A model atom with a deep hole emits a photon and is left with a shallower hole, which then decays by ejecting an Auger electron. Let $x$ and $y$ be the departures of the photon and electron energies from their nominal values. For isolated levels, a suddenly created deep hole and flat continua, the joint probability density is

$$p(x,y)\propto\frac{1}{(x+y)^2+\Gamma_i^2/4}\;\frac{1}{y^2+\Gamma_f^2/4},$$

where $\Gamma_i$ and $\Gamma_f$ are the full widths of the deep and the shallower hole. Panel (a) maps this density. Panel (b) shows the photon line for three ways of treating the electron: keep only events on line 1, keep only events on line 2, or sum over all $y$ at each $x$. The dotted line 3 marks one such sum.

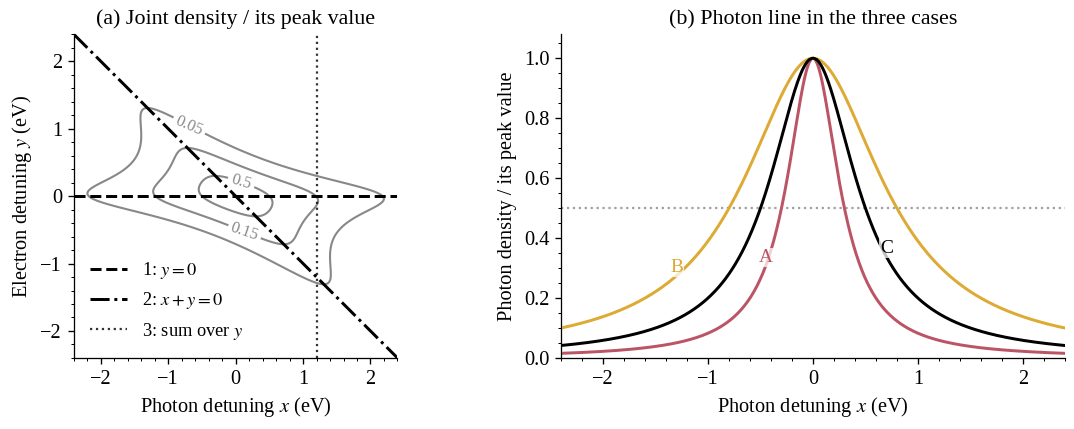

**Exercise**

1. Using the contours, assign curves A, B and C to cases 1, 2 and 3.
2. Find $\Gamma_i$ and $\Gamma_f$. How do they combine in the line recorded when the electron is ignored?
3. At $x=1.2$ eV, compare the height of the case 3 curve with the largest density met along the dotted line in (a). Explain the difference from the contours.

**Solution**

**1.** Follow each line from the centre to the 0.5 contour and read the photon coordinate there. Line 1 leaves the contour at $x\approx\pm0.5$ eV, which is where C reaches half height. Line 2 leaves it at $x\approx\pm0.3$ eV, as A does. (The distance measured along the diagonal is $\sqrt2$ times larger, but the photon line is plotted against $x$.) Case 3 is therefore B.

**2.** On line 1, $y$ is fixed, so only the first factor varies and the full width is $\Gamma_i\approx1.0$ eV. On line 2, $x+y$ is fixed and $y=-x$, so only the second factor varies: $\Gamma_f\approx0.6$ eV. Curve B crosses half height at $x\approx\pm0.8$ eV, a full width of 1.6 eV. This is $\Gamma_i+\Gamma_f$; addition in quadrature would give $\sqrt{1.0^2+0.6^2}\approx1.17$ eV.

**3.** The dotted line passes the tip of the 0.15 contour, so the density on it peaks at about 0.15. Curve B stands at about 0.3, twice as high.

The extra factor comes from the spread in $y$. At $x=0$ the density drops from 1 to 0.15 within about 0.5 eV on either side. At $x=1.2$ eV the dotted line stays inside the 0.05 contour from $y\approx0.3$ to $y\approx-1.3$ eV, so over 1.6 eV the density keeps at least a third of its peak on that line. The profile being summed is lower but, relative to its own peak, broader. Its area therefore falls more slowly than its height, and the integral over the unobserved electron widens the photon line.